# Smallest eddy in a low-Prandtl-number melt: a wrong estimate and its repair

**The attempt in Section 2 is wrong.** It takes the length at which heat diffusion erases temperature differences for the size of the smallest eddy. In a melt with Prandtl number $\mathrm{Pr}<1$ the eddies continue down to a smaller length, set by viscosity, and the attempt overestimates that length by the factor $\mathrm{Pr}^{-3/4}$.

## 1. Cell, equations and conventions

A melt fills a cell of height $H$ between horizontal isothermal plates, with vertical insulating side walls. The cell is at rest, gravity $g$ is the sole body force, and the $z$ axis points up. The velocity $\mathbf u$, with vertical component $w$, vanishes on every wall. The temperature $\theta$ is counted from that of the top plate, so $\theta=\Delta>0$ at $z=0$ and $\theta=0$ at $z=H$.

We take the Boussinesq equations with constant kinematic viscosity $\nu$, thermal diffusivity $\kappa$ and volume expansion coefficient $\beta$:

$$\partial_t\mathbf u+\mathbf u\cdot\nabla\mathbf u=-\nabla p+\nu\nabla^2\mathbf u+g\beta\theta\,\mathbf e_z,\qquad \nabla\cdot\mathbf u=0, \tag{1}$$

$$\partial_t\theta+\mathbf u\cdot\nabla\theta=\kappa\nabla^2\theta. \tag{2}$$

Here $p$ is the pressure, less its hydrostatic part, divided by the reference density. An overbar denotes an average over a horizontal section and over time, and $\langle\cdot\rangle$ an average over the volume and over time. The flow is statistically steady: these averages exist, and time derivatives average to zero.

With $J$ the mean upward heat flux divided by the heat capacity per volume, the Rayleigh, Prandtl and Nusselt numbers are

$$\mathrm{Ra}=\frac{g\beta\Delta H^3}{\nu\kappa},\qquad \mathrm{Pr}=\frac{\nu}{\kappa},\qquad \mathrm{Nu}=\frac{JH}{\kappa\Delta}.$$

The mean viscous dissipation per unit mass is $\varepsilon=\nu\langle|\nabla\mathbf u|^2\rangle$, where $|\nabla\mathbf u|^2=\sum_{i,j}(\partial_ju_i)^2$.

Eddy sizes need a further premise, the **cascade model**. In it the power $\varepsilon$ enters at the scale $H$ and is handed down through smaller and smaller eddies. An eddy of size $\ell$ has a velocity $u_\ell$ and a turnover time $\tau_\ell=\ell/u_\ell$ such that $u_\ell^2/\tau_\ell=\varepsilon$, with the prefactor set to one by convention. Hence

$$u_\ell=(\varepsilon\ell)^{1/3},\qquad \tau_\ell=(\ell^2/\varepsilon)^{1/3}. \tag{3}$$

Our example is a germanium convection cell with $\mathrm{Ra}$ = 10⁶, $\mathrm{Nu}$ = 6, $H$ = 100 mm and $g$ = 9.81 m/s². The liquid is represented by a model melt with the assumed values $\nu$ = 1.5 × 10⁻⁷ m²/s, $\kappa$ = 1.5 × 10⁻⁵ m²/s and $\beta$ = 10⁻⁴ K⁻¹. These give $\mathrm{Pr}$ = 0.010 and $\Delta$ = 2.29 K. The numerical results below belong to this model and are not data on germanium.

## 2. The wrong attempt

**Line 1.** Viscosity dissipates the power that buoyancy supplies. This balance, derived in Section 5, reads

$$\varepsilon=\frac{\nu\kappa^2}{H^4}\,\mathrm{Ra}\,(\mathrm{Nu}-1),$$

and gives $\varepsilon$ = 1.69 × 10⁻⁶ W/kg.

**Line 2.** Heat diffuses across an eddy in the time $\ell^2/\kappa$, while the eddy turns over in the time $\tau_\ell$ of Eq. (3).

**Line 3.** The two times are equal at the thermal diffusive length

$$\ell_T=\left(\frac{\kappa^3}{\varepsilon}\right)^{1/4}=\frac{H}{[\mathrm{Pr}\,\mathrm{Ra}\,(\mathrm{Nu}-1)]^{1/4}}. \tag{4}$$

Below $\ell_T$, diffusion smooths a temperature difference in less than one turnover.

**Line 4 (wrong).** "Temperature differences drive the flow. They are erased below $\ell_T$, so nothing drives a smaller eddy, and $\ell_{\min}=\ell_T$."

**Line 5 (wrong answer).** "The smallest eddy measures 6.69 mm, and a grid with about 15 cells over the height has a spacing as fine as that eddy."

## 3. The symptom: the power has nowhere to go

The eddies that the attempt keeps must dissipate the power of Line 1. By the definition of $\varepsilon$, this power requires the root-mean-square velocity gradient

$$G=\sqrt{\varepsilon/\nu}=\frac{\kappa}{H^2}\sqrt{\mathrm{Ra}\,(\mathrm{Nu}-1)},$$

which is 3.35 s⁻¹. In the cascade model the gradient $u_\ell/\ell=\varepsilon^{1/3}\ell^{-2/3}$ grows as $\ell$ falls, so the smallest eddy has the steepest one. At $\ell_T$ it is $\sqrt{\varepsilon/\kappa}$ = 0.335 s⁻¹. **The steepest gradient in the attempt lies below the root-mean-square gradient that its own first line demands.**

In terms of power, eddies of size $\ell$ dissipate

$$D(\ell)=\nu\left(\frac{u_\ell}{\ell}\right)^2=\nu\,\varepsilon^{2/3}\ell^{-4/3},\qquad\text{so}\qquad \frac{D(\ell_T)}{\varepsilon}=\frac{\nu}{\kappa}=\mathrm{Pr}. \tag{5}$$

The supposed smallest eddies remove 1.0 % of the power they receive. Their Reynolds number is $u_\ell\ell/\nu=1/\mathrm{Pr}$ = 100, so their viscous time $\ell^2/\nu$ lasts that many turnovers.

To count the larger eddies too, write the cascade as a spectrum $E(k)=C\varepsilon^{2/3}k^{-5/3}$ in the wavenumber $k=1/\ell$. It is normalised so that $\int E\,dk$ is the kinetic energy per unit mass, and it is set to zero outside $1/H\le k\le 1/\ell_c$, where $\ell_c$ is the cutoff length. The dissipation of all eddies together is then

$$D_{\rm all}=2\nu\int_{1/H}^{1/\ell_c}k^2E\,dk=\frac32\,C\,\nu\,\varepsilon^{2/3}\left(\ell_c^{-4/3}-H^{-4/3}\right). \tag{6}$$

The choice $\ell_c=\ell_T$ gives

$$\frac{D_{\rm all}}{\varepsilon}=\frac32\,C\,\mathrm{Pr}\left[1-\left(\frac{\ell_T}{H}\right)^{4/3}\right].$$

With an assumed constant $C$ = 1.5 this share is 2.2 %. For any fixed $C$ it is below one whenever $\mathrm{Pr}<2/(3C)$, so no constant prefactor repairs the attempt at small $\mathrm{Pr}$. The undissipated power would make the kinetic energy grow, which contradicts the steady state.

## 4. The faulty line

Line 4 is the fault. Lines 1 to 3 stand, and $\ell_T$ is the length at which the cascade model cuts off the *temperature* fluctuations. Line 4 transfers that cutoff to the *velocity*, and both halves of its argument fail.

**A small eddy needs no temperature difference of its own.** Take an unbounded isothermal fluid with the initial velocity $\mathbf u=U(\sin 2kz,\,0,\,\sin kx)$. For this plane flow the curl of Eq. (1) gives $\partial_t\omega=-\mathbf u\cdot\nabla\omega+\nu\nabla^2\omega$, with the vorticity $\omega=\partial_zu_x-\partial_xw$. Initially

$$\omega=kU(2\cos 2kz-\cos kx),\qquad -\mathbf u\cdot\nabla\omega=3k^2U^2\sin kx\,\sin 2kz.$$

Advection thus creates a component of wavenumber $\sqrt5\,k$, finer than either component present at the start, with no help from buoyancy.

**Heat diffusion does not damp momentum.** By Eq. (2), a temperature wave $\theta\propto\sin kz$ in fluid at rest decays at the rate $\kappa k^2$. By Eq. (1), a shear wave $u_x\propto\sin kz$ decays at the rate $\nu k^2$. At $k=1/\ell_T$ in our cell the temperature wave has a lifetime of 2.98 s, and the shear wave one of 298 s.

## 5. The mended derivation

### Heat transport

Average Eq. (2) over a horizontal section and over time. The side walls pass neither fluid nor heat, so the flux

$$J=\overline{w\theta}-\kappa\,\frac{d\bar\theta}{dz}$$

is the same at every height. Now average $J$ over the height. The plate temperatures fix the mean of $d\bar\theta/dz$ at $-\Delta/H$, so $J=\langle w\theta\rangle+\kappa\Delta/H$, or

$$\langle w\theta\rangle=\frac{\kappa\Delta}{H}\,(\mathrm{Nu}-1). \tag{7}$$

### Kinetic energy

Take the scalar product of Eq. (1) with $\mathbf u$, and write $K=|\mathbf u|^2/2$. With $\nabla\cdot\mathbf u=0$ and $\mathbf u\cdot\nabla^2\mathbf u=\nabla^2K-|\nabla\mathbf u|^2$,

$$\partial_tK+\nabla\cdot\left[(K+p)\,\mathbf u-\nu\nabla K\right]=g\beta\,w\theta-\nu|\nabla\mathbf u|^2.$$

The bracket vanishes on every wall, because both $\mathbf u$ and $\nabla K=\sum_iu_i\nabla u_i$ vanish there. By the divergence theorem and steadiness, the left side averages to zero, which leaves $\varepsilon=g\beta\langle w\theta\rangle$. Inserting Eq. (7) and $g\beta\Delta=\mathrm{Ra}\,\nu\kappa/H^3$ gives

$$\boxed{\varepsilon=\frac{\nu\kappa^2}{H^4}\,\mathrm{Ra}\,(\mathrm{Nu}-1)=\frac{\nu^3}{H^4}\,\frac{(\mathrm{Nu}-1)\,\mathrm{Ra}}{\mathrm{Pr}^2}} \tag{8}$$

No term of Eqs. (1) and (2) was dropped, and the cascade model was not used.

### The smallest eddy

The cascade ends where viscosity removes the power handed down, that is, where $D(\ell)=\varepsilon$. By Eq. (5) this happens at the mean Kolmogorov length

$$\boxed{\eta=\left(\frac{\nu^3}{\varepsilon}\right)^{1/4}=H\left[\frac{\mathrm{Pr}^2}{\mathrm{Ra}\,(\mathrm{Nu}-1)}\right]^{1/4}} \tag{9}$$

In our cell $\eta$ = 0.211 mm. At this length the eddy Reynolds number is 1 and the gradient $u_\ell/\ell$ equals $G$, so the symptom is gone.

The spectrum leads to the same scale. Setting $D_{\rm all}=\varepsilon$ in Eq. (6) gives

$$\ell_c=\eta\left[\frac{2}{3C}+\left(\frac{\eta}{H}\right)^{4/3}\right]^{-3/4},$$

which is 1.84 times $\eta$ for the assumed $C$. As $\eta/H\to0$ the ratio $\ell_c/\eta$ tends to $(3C/2)^{3/4}$, a constant that does not contain $\mathrm{Pr}$.

The word "mean" in the name of $\eta$ says that it is built from the mean dissipation. Define a local length by putting $\nu|\nabla\mathbf u|^2$ in place of $\varepsilon$ in Eq. (9). This quantity cannot lie below its own mean everywhere and at all times, so $\eta$ is an upper bound on the smallest local length.

### When a thermal length is the smallest

Take the velocity to vary linearly, with gradient $G$, over distances below $\eta$. Temperature structure in that range is smoothed where $\kappa/\ell^2=G$, at the Batchelor length

$$\ell_B=\left(\frac{\nu\kappa^2}{\varepsilon}\right)^{1/4}=\eta\,\mathrm{Pr}^{-1/2}.$$

The premise $\ell_B\le\eta$ requires $\mathrm{Pr}\ge1$. A thermal length is therefore the smallest scale for $\mathrm{Pr}>1$, and $\eta$ is the smallest for $\mathrm{Pr}<1$. In our cell $\ell_B$ = 2.11 mm exceeds $\eta$ by a factor of 10, so putting $\ell_B$ into Line 4 would also be wrong.

## 6. Size of the error

Dividing Eq. (4) by Eq. (9) gives

$$\frac{\ell_T}{\eta}=\mathrm{Pr}^{-3/4}.$$

The attempt makes the smallest eddy **31.6 times too large** in the model germanium cell. The table follows this error through Eq. (3) and into a uniform grid whose spacing equals the length in question.

| Quantity | Wrong, from $\ell_T$ | Mended, from $\eta$ | Wrong ÷ mended |
|---|---|---|---|
| Eddy size (mm) | 6.69 | 0.211 | $\mathrm{Pr}^{-3/4}$ = 31.6 |
| Eddy velocity (mm/s) | 2.24 | 0.709 | $\mathrm{Pr}^{-1/4}$ = 3.16 |
| Turnover time (s) | 2.98 | 0.298 | $\mathrm{Pr}^{-1/2}$ = 10 |
| Eddy Reynolds number | 100 | 1 | $\mathrm{Pr}^{-1}$ = 100 |
| Cells over the height | 15.0 | 473 | $\mathrm{Pr}^{3/4}$ = 0.0316 |
| Cells in a volume $H^3$ | 3340 | 1.06 × 10⁸ | $\mathrm{Pr}^{9/4}$ = 3.16 × 10⁻⁵ |

The grid of Line 5 thus has too few cells by a factor of 3.16 × 10⁴. Both $\mathrm{Ra}$ and $\mathrm{Nu}$ cancel from every ratio in the last column, so the size of the error is set by the assumed Prandtl number. For the alternative assumed values $\mathrm{Pr}$ = 0.005 and 0.02, the length is too large by factors of 53.2 and 18.8.

These ratios use the unit prefactor of Eq. (3). Measured against the spectral cutoff $\ell_c$ = 0.388 mm, the wrong length is still 17.2 times too large.

The Prandtl number is varied in the plot of $\ell_T$ and $\eta$, Eqs. (4) and (9), with $\mathrm{Ra}$ = 10⁶, $\mathrm{Nu}$ = 6 and $H$ = 100 mm held fixed. The two lengths meet at $\mathrm{Pr}=1$, where both equal $\ell_B$ = 2.11 mm. As $\mathrm{Pr}$ falls, the smallest eddy shrinks as $\mathrm{Pr}^{1/2}$ while the wrong estimate grows as $\mathrm{Pr}^{-1/4}$, so the attempt gets even the direction of the trend wrong.

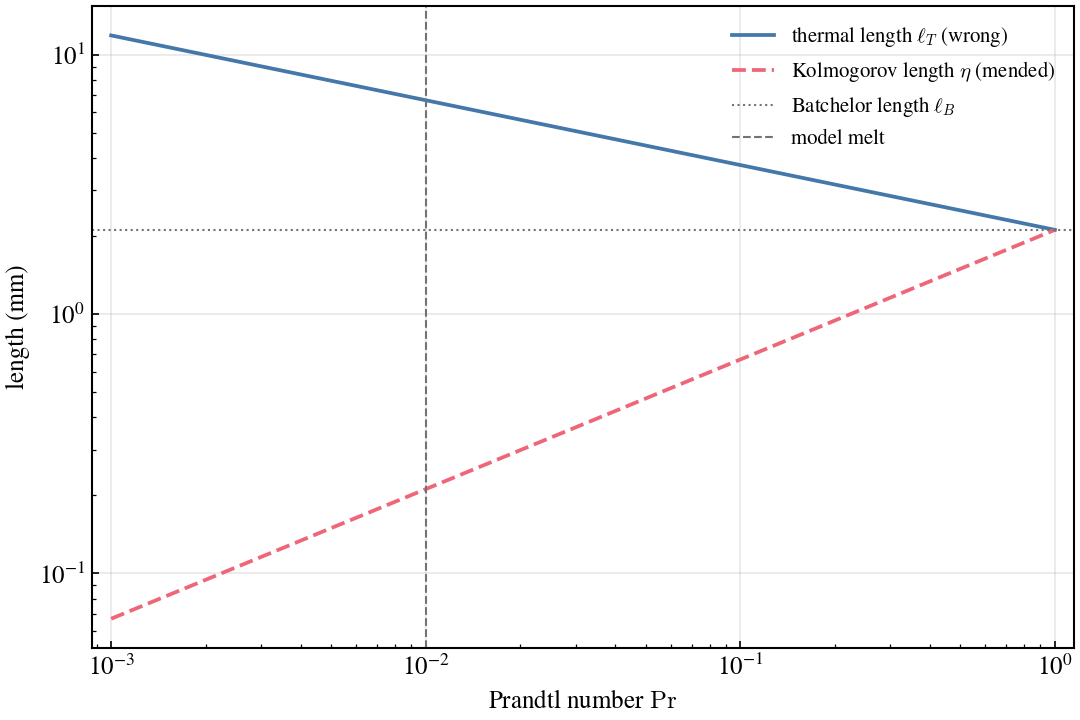

## 7. Range of validity

Equation (8) holds at any $\mathrm{Ra}$ and $\mathrm{Pr}$ for statistically steady Boussinesq flow with constant properties, isothermal horizontal plates, vertical insulating side walls, no-slip walls at rest and gravity as the sole body force. Equation (9), taken as the definition of $\eta$, needs $\mathrm{Nu}>1$ in addition. Reading $\eta$ as the size of the smallest eddy and $\ell_T$ as the thermal cutoff requires the cascade model and the ordering $\eta<\ell_T<H$. That ordering is equivalent to $\mathrm{Pr}<1$ together with $\mathrm{Pr}\,\mathrm{Ra}\,(\mathrm{Nu}-1)>1$, and the model cell meets both conditions, with the latter product equal to 5.0 × 10⁴.